# How far can I trust σ²/ε₊² for the broadening error?

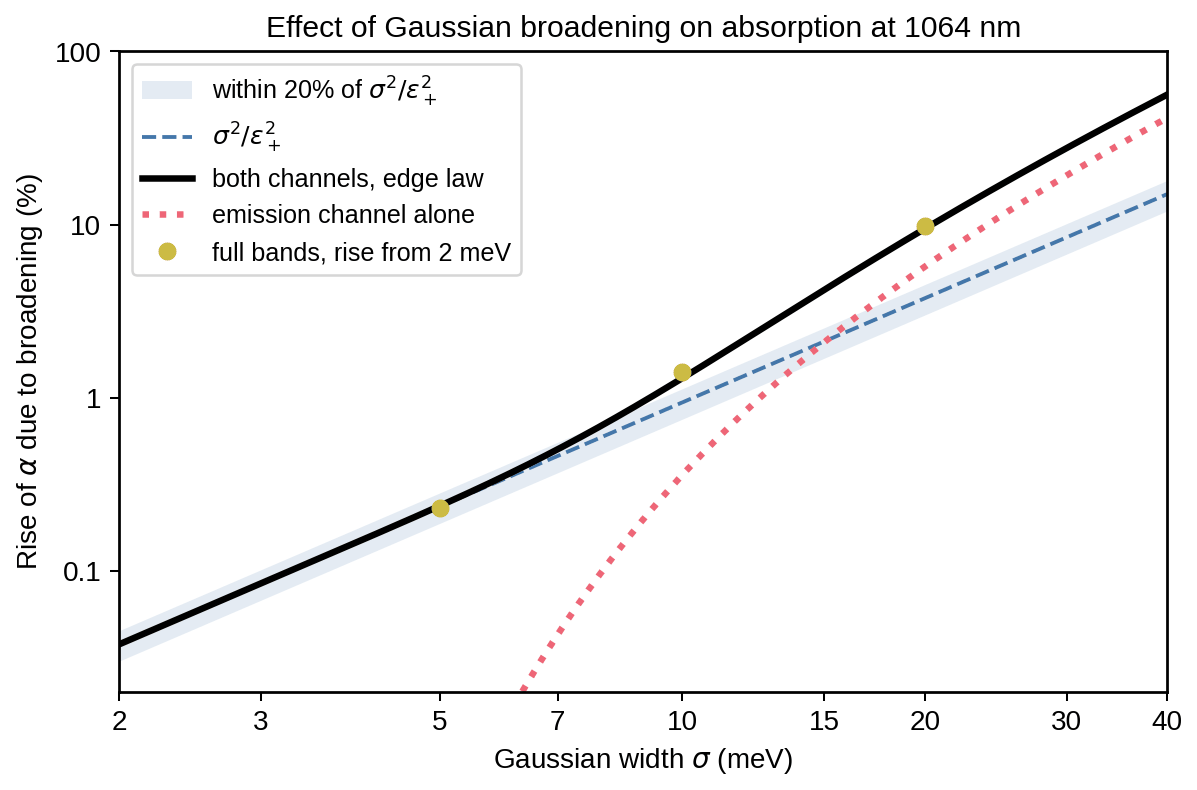

You took the crossing of the dashed and dotted curves, near 15 meV, as the point up to which $\sigma^2/\varepsilon_+^2$ works. The crossing marks something else: there, the part that the formula leaves out has become as large as the formula itself. Go straight up from it to the black curve, compare the two heights, and you'll see what that costs.

The limit you want is where the black curve leaves the shaded band, at about $\sigma = 8$ meV. **From 2 meV, where the plot starts, up to about 8 meV, the formula gives the rise in the absorption coefficient $\alpha$ to within 20%.**

**Why it fails there**

In this silicon-like model, a photon is absorbed together with a phonon of one fixed energy, 58 meV. If the phonon is absorbed, the electron and hole have $\varepsilon_+ = 103$ meV to share beyond the gap. Absorption in this channel grows as the square of that energy, and averaging a square over a Gaussian of width $\sigma$ adds $\sigma^2$. That is your formula.

It still works for this channel at the right edge of the plot. Subtract the dotted value from the black one at 40 meV:

$$56\% - 41\% = 15\%,$$

which is where the dashed line ends.

The trouble comes from the other channel. Emitting a phonon leaves the photon 12.7 meV short of threshold, so without broadening this channel contributes nothing. A Gaussian tail can bridge that gap, and emission carries about nine times the weight of absorption at 300 K. So the ratio $\sigma/\varepsilon_+$ gives no warning: at 8 meV it is only 0.08. The distance to watch is the one to the closed threshold.

**Which accuracy do you need?**

The 20% band refers to the *rise*, not to $\alpha$. At 8 meV the rise is about 0.7% and the formula gives 0.6%, so what it misses is only about 0.1% of $\alpha$.

If you correct $\alpha$ with the formula and can accept an error of 1% of $\alpha$, use the dotted curve instead, since it is almost exactly what the formula omits. Follow the 1% level across to it and read $\sigma$ below. You'll get a wider range than 8 meV, though still short of your 15.

The yellow points, computed with the model's full bands, lie close to the black curve, so the upturn isn't an artefact of the simple edge law. But don't carry the 8 meV over to real silicon: it also has lower-energy phonons, whose emission is already allowed at 1064 nm.